Appendix. Passivation of Si–SiO₂ interface defects with distributed activation energies

Problem

An oxidized silicon wafer is annealed at 350 °C (T = 623.15 K) for t = 1800 s in forming gas with a hydrogen mole fraction x = 5 percent and a total pressure p = 100 kPa. Dangling bonds at the interface are passivated by the reaction ≡Si• + H₂ → ≡SiH + H. A bond with activation energy E reacts at the rate

r(E) = k₀[H₂] exp(−E/kT),

where k is Boltzmann's constant and [H₂] is the concentration of hydrogen molecules in the oxide.

The following parameters are assumed, and all results belong to this model interface. The energies have a Gaussian density g(E), normalized on the whole real axis, with mean Ef = 1.5 eV and standard deviation s = 0.06 eV. The common prefactor is k₀ = 10⁻⁷ cm³/s. The initial density of bare bonds is N₀ = 10¹² cm⁻². The ratio of the H₂ concentration in the oxide to that in the gas is κ = 0.03.

The gas is ideal, and T and [H₂] are constant from t = 0. All bonds start bare, react independently and keep their energies. Passivated bonds do not dissociate, and the released H atoms take no further part.

(a) Derive an approximate closed form for the bare fraction f(t).
(b) Evaluate it at the end of the anneal.
(c) Find the time needed to reach f = 0.1.
(d) Compare the closed form with the full integral over energies.

Solution

(a) The probability W that a bond of energy E is still bare obeys dW/dt = −r(E)W, with W = 1 at t = 0. Hence W = exp(−rt), or

W = exp(−exp(−y)), with y = (E − E₀)/kT and E₀ = kT ln(k₀[H₂]t). (1)

Averaging over the bonds gives

f = ∫ g(E) W(E) dE. (2)

As a function of E, W rises monotonically from 0 to 1 over a width of order kT. It is a front of fixed shape, with passivated bonds below and bare bonds above, and it advances by kT ln 10 for each decade of time.

W can therefore be read as the cumulative distribution of an auxiliary random energy X = E₀ + kTy, where y has the density

w(y) = dW/dy = exp(−y − exp(−y)).

With X independent of E, equation (2) is the probability that X < E, that is, that the difference Y = X − E is negative.

The substitution v = exp(−y) gives, for θ < 1,

∫ exp(θy) w(y) dy = ∫ v^(−θ) exp(−v) dv = Γ(1 − θ),

where v runs from 0 to ∞. The cumulants of y follow from the series, valid for |θ| < 1,

ln Γ(1 − θ) = γθ + Σ ζ(n)θⁿ/n, summed over n ≥ 2.

Here γ = 0.577 is Euler's constant and ζ is the Riemann zeta function. Thus y has mean γ, variance ζ(2) = π²/6 and higher cumulants (n − 1)! ζ(n). The mean position of the front is

E* = kT[ln(k₀[H₂]t) + γ]. (3)

Since the variances of independent variables add, Y has mean E* − Ef and variance

S² = s² + (πkT)²/6. (4)

The Gaussian g has no cumulants beyond the second. For n ≥ 3 the cumulants of Y/S are therefore (n − 1)! ζ(n)(kT/S)ⁿ, and they vanish as kT/s → 0. Dropping them makes Y Gaussian, and its probability of being negative is

f ≈ (1/2) erfc[(E* − Ef)/√(2S²)]. (5)

This is the moving-front law. It depends on time through u = (E* − Ef)/S, the distance of the front from the mean energy in units of the combined width.

(b) The thermal energy is kT = 0.0537 eV. The ideal gas law gives

[H₂] = κxp/kT = 0.03 × 5.81 × 10¹⁷ cm⁻³ = 1.74 × 10¹⁶ cm⁻³.

Then k₀[H₂] = 1.74 × 10⁹ s⁻¹, and the pure number k₀[H₂]t is 3.14 × 10¹². Equations (3) and (4) give

E* = 0.05370 eV × (28.775 + 0.577) = 1.576 eV,

S = √[(0.06 eV)² + (0.0689 eV)²] = 0.0913 eV.

The thermal width πkT/√6 exceeds s, so it supplies more than half of S². With u = 0.834, equation (5) yields

f ≈ 0.202,

and the remaining density of bare bonds is N₀f ≈ 2.02 × 10¹¹ cm⁻². If every bond had the energy Ef, equation (1) would give the smaller fraction 0.0984.

(c) The equation (1/2) erfc(u/√2) = 0.1 has the root u = 1.28. The front must reach E* = Ef + uS = 1.617 eV. Inverting equation (3),

t ≈ exp(E*/kT − γ)/(k₀[H₂]) = 3850 s.

At fixed temperature, equation (2) depends on hydrogen concentration and time through their product, so the required time is inversely proportional to xp.

(d) The first dropped cumulant of Y/S is the skewness, 2ζ(3)(kT/S)³ = 0.488. Numerical integration of equation (2) retains all cumulants and gives the following comparison, in which the front advances by 0.124 eV per decade.

t (s) | E* (eV) | f from (5) | f from (2)
60 | 1.394 | 0.878 | 0.881
600 | 1.517 | 0.425 | 0.449
1800 | 1.576 | 0.202 | 0.199
6000 | 1.641 | 0.0616 | 0.0465
18000 | 1.700 | 0.0144 | 0.00660

At all five times the two fractions differ by less than 3 percent of the initial population. For the anneal of part (b) they also agree to within 3 percent of f itself, whereas at the longest time equation (5) is more than twice the integral. At the time found in part (c), equation (2) gives f = 0.0858, so that anneal meets the target of 0.1.

The moving-front law follows the full integral closely up to the anneal of part (b) and then falls more slowly, so it reaches the target later and increasingly overestimates the bare fraction in the tail. The figure shows $f$ from equations (2) and (5) against annealing time on logarithmic axes, with the temperature held at 350 °C, [H₂] at 1.74 × 10¹⁶ cm⁻³ and $s$ at 0.06 eV.

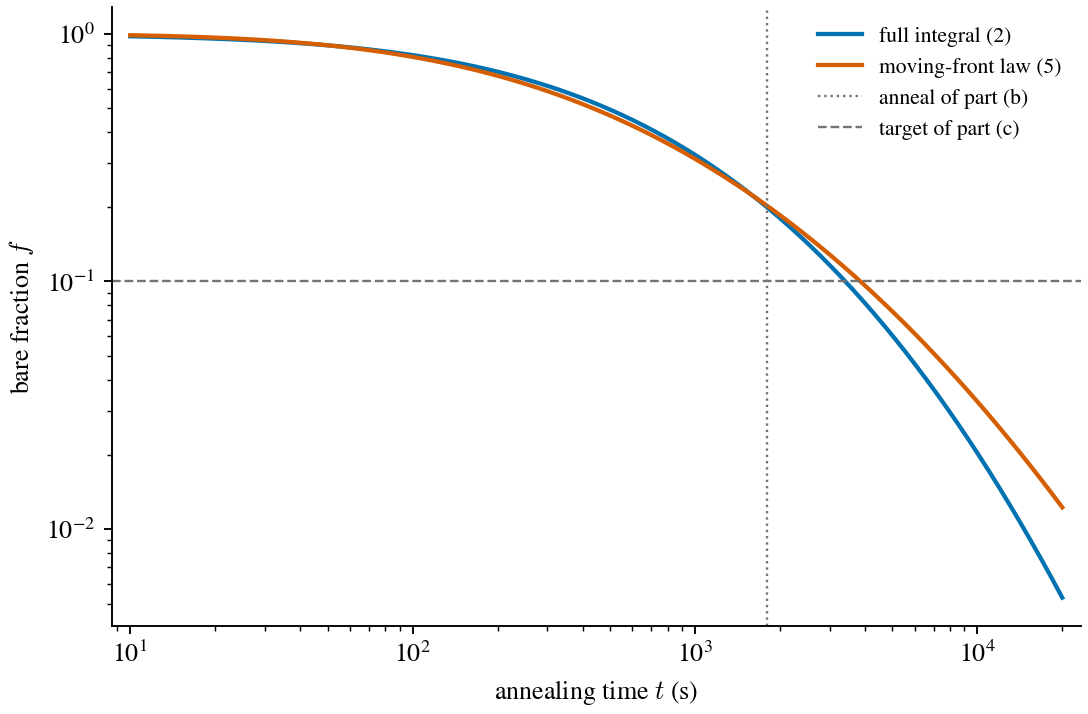

